\textbf{Student:} My SiC MOSFET module conducts 10 ms pulses. Each pulse starts on a junction still warm from the last one. How can one formula give the peak?

\textbf{Lecturer:} Take a model module with two thermal stages, the fewest for which the sum over stages has more than one term. Let $\theta_i$ be the contribution of stage $i$ to the junction's rise above a fixed reference temperature, with constant $R_i,\tau_i>0$:
\begin{equation}
\tau_i\frac{d\theta_i}{dt}=R_i\,p(t)-\theta_i,\qquad \Delta T=\theta_1+\theta_2 .
\end{equation}
The power $p$ equals $P$ for a time $t_p$ and zero for the rest of the period $T_p>t_p$.

\textbf{Student:} And the leftover heat?

\textbf{Lecturer:} Follow it around one period. If $\theta_i$ ends one pulse at $m$, it decays to $m\,e^{-(T_p-t_p)/\tau_i}$ and ends the next pulse at
\begin{equation}
m'=PR_i\left(1-e^{-t_p/\tau_i}\right)+m\,e^{-T_p/\tau_i}.
\end{equation}
Each period multiplies the deviation from the fixed point by $e^{-T_p/\tau_i}<1$, so any start converges to $m'=m=\hat\theta_i$:
\begin{equation}
\hat\theta_i=PR_i\,\frac{1-e^{-t_p/\tau_i}}{1-e^{-T_p/\tau_i}} .
\end{equation}

\textbf{Student:} You can't just add the two maxima. They could occur at different times.

\textbf{Lecturer:} They coincide. Because $t_p<T_p$, we have $\hat\theta_i<PR_i$. Each stage therefore rises throughout the pulse and falls throughout the pause, so both peak at the end of the pulse and $\Delta\hat T=\hat\theta_1+\hat\theta_2$.

\textbf{Student:} Numbers, please.

\textbf{Lecturer:} Let $P=400$ W, $T_p=40$ ms and the reference be 350 K. The assumed stage parameters are $R_1=0.1$ K/W, $\tau_1=5$ ms, $R_2=0.2$ K/W and $\tau_2=100$ ms. Then $\hat\theta_1=34.6$ K and $\hat\theta_2=23.1$ K. The model's peak rise is 57.7 K, and its peak junction temperature is 407.7 K.

\textbf{Student:} I'd rather add the single-pulse rise to the average-power rise.

\textbf{Lecturer:} That gives 72.2 K, which is too high. With $D=t_p/T_p$ and $x_i=T_p/\tau_i$, the earlier pulses contribute
\begin{equation}
\hat\theta_i-PR_i\left(1-e^{-Dx_i}\right)=PR_i\,\frac{1-e^{-Dx_i}}{e^{x_i}-1}<PR_iD ,
\end{equation}
since $1-e^{-Dx_i}<Dx_i$ and $e^{x_i}-1>x_i$. Your average term exceeds this contribution in every stage.

The pulse period $T_p$ is varied here, while $t_p=10$ ms, $P=400$ W and the stage parameters stay fixed. Your sum lies above the periodic peak throughout the plotted range, most clearly at short periods. As the pauses lengthen, both curves fall toward the single-pulse rise of 42.2 K.

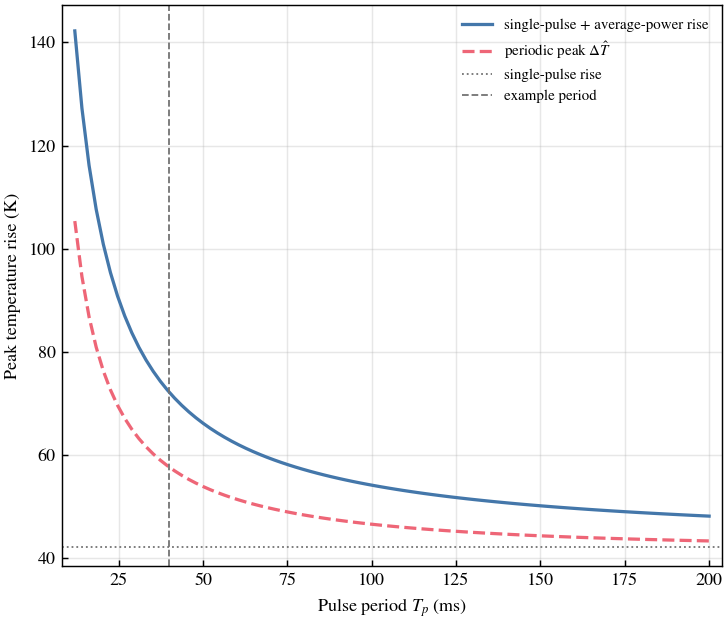

\textbf{Student:} But a datasheet curve may need more than two stages.

\textbf{Lecturer:} Then let the rise per unit of constant power, switched on at $t=0$ from equilibrium, be
\begin{equation}
Z_{th}(t)=\sum_{i=1}^{N}R_i\left(1-e^{-t/\tau_i}\right).
\end{equation}
A pulse is a step $+P$ followed by a step $-P$. Linearity lets us add all past pulses at the end of the latest one:
\begin{equation}
\Delta\hat T=P\sum_{n=0}^{\infty}\left[Z_{th}(nT_p+t_p)-Z_{th}(nT_p)\right].
\end{equation}
The bracket is $\sum_i R_i(1-e^{-t_p/\tau_i})\,e^{-nT_p/\tau_i}$, and the geometric series over $n$ gives
\begin{equation}
\Delta\hat T=P\sum_{i=1}^{N}R_i\,\frac{1-e^{-t_p/\tau_i}}{1-e^{-T_p/\tau_i}} .
\end{equation}

\textbf{Student:} So $N=2$ returns $\hat\theta_1+\hat\theta_2$, our 57.7 K.

\textbf{Lecturer:} Yes, term by term. The premises are a linear network with positive constant $R_i$ and $\tau_i$, a fixed reference temperature, and identical rectangular pulses repeated until the response is periodic.